# Drum overtones and the conductance of a thin wire

Strike an ideal circular drumhead, and a microphone records a fundamental followed by overtones at 1.59, 2.14 and 2.30 times its frequency. An electron wave confined in a round wire with hard walls obeys the same condition as the membrane: zero amplitude at the rim. Its cross-sectional patterns are therefore the drum's patterns, but they are detected with a voltmeter and an ammeter. Each pattern that fits at the Fermi energy $E_F$ opens a channel carrying $2q^2/h$, where $q$ is the elementary charge and $h$ is Planck's constant.

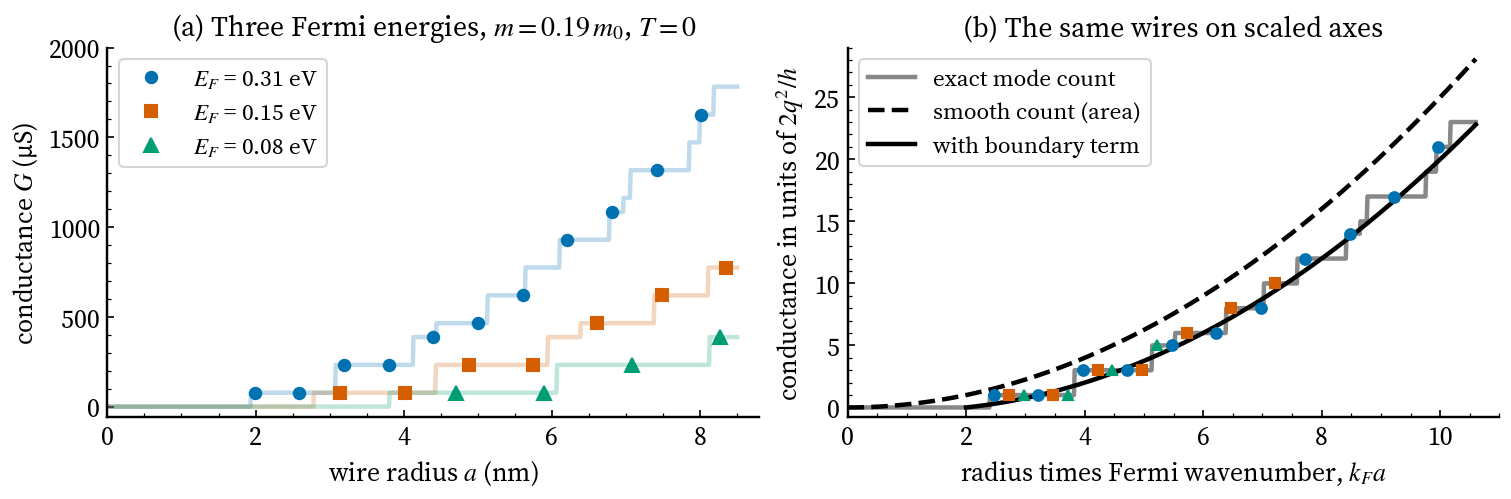

**What carries over: the ratios.** In panel (a), pick any colour and divide the radius at the second riser of its pale staircase by the radius at the first. Within reading accuracy, the result is the drum's first overtone ratio. The Fermi energy sets the absolute radii, but it cancels in the quotient. Panel (b) removes it altogether by multiplying the radius $a$ by the Fermi wavenumber $k_F$, and the three series fall on one staircase.

**What changes: pairs become countable.** A pattern with nodal diameters comes in two orientations. On a perfect drum both sound at the same frequency, so the spectrum shows one line. In the wire they are two channels, and the riser is twice as high. Look at the two risers between $k_Fa = 5$ and $6$: the taller is a pair with two nodal diameters, the shorter a single pattern with one nodal circle inside the rim.

The same reading works for the whole spectrum. Seven risers lie to the left of $k_Fa = 8$, matching seven drum frequencies. Read the height of the grey staircase there and subtract seven: the remainder is the number of pairs.

**What also changes: the energy scale.** A drum's frequency is proportional to wavenumber, whereas the electron's kinetic energy here goes as its square. If the Fermi energy is swept at fixed radius, the second step comes at $1.59^2 \approx 2.5$ times the energy of the first. Take square roots of step energies before comparing them with a sound spectrum.

**The rim costs modes in both systems.** For many modes, the smooth count is

$$N \approx \frac{(k_Fa)^2}{4}-\frac{k_Fa}{2}.$$

The first term measures area, the second the perimeter. At $k_Fa=10$, area alone promises 25 modes, and the rim removes 5 of them. The lost fraction is $2/(k_Fa)$, so it falls to 1% only at $k_Fa=200$. Across panel (b), the solid curve threads the staircase while the dashed one runs above it.

The conductances are calculated for perfect transmission, one valley and zero temperature. Warmth rounds the steps, and at 0.31 eV real bands are no longer parabolic, so the blue radii belong to the model rather than to a particular material.

Time and hardware: the calculation behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
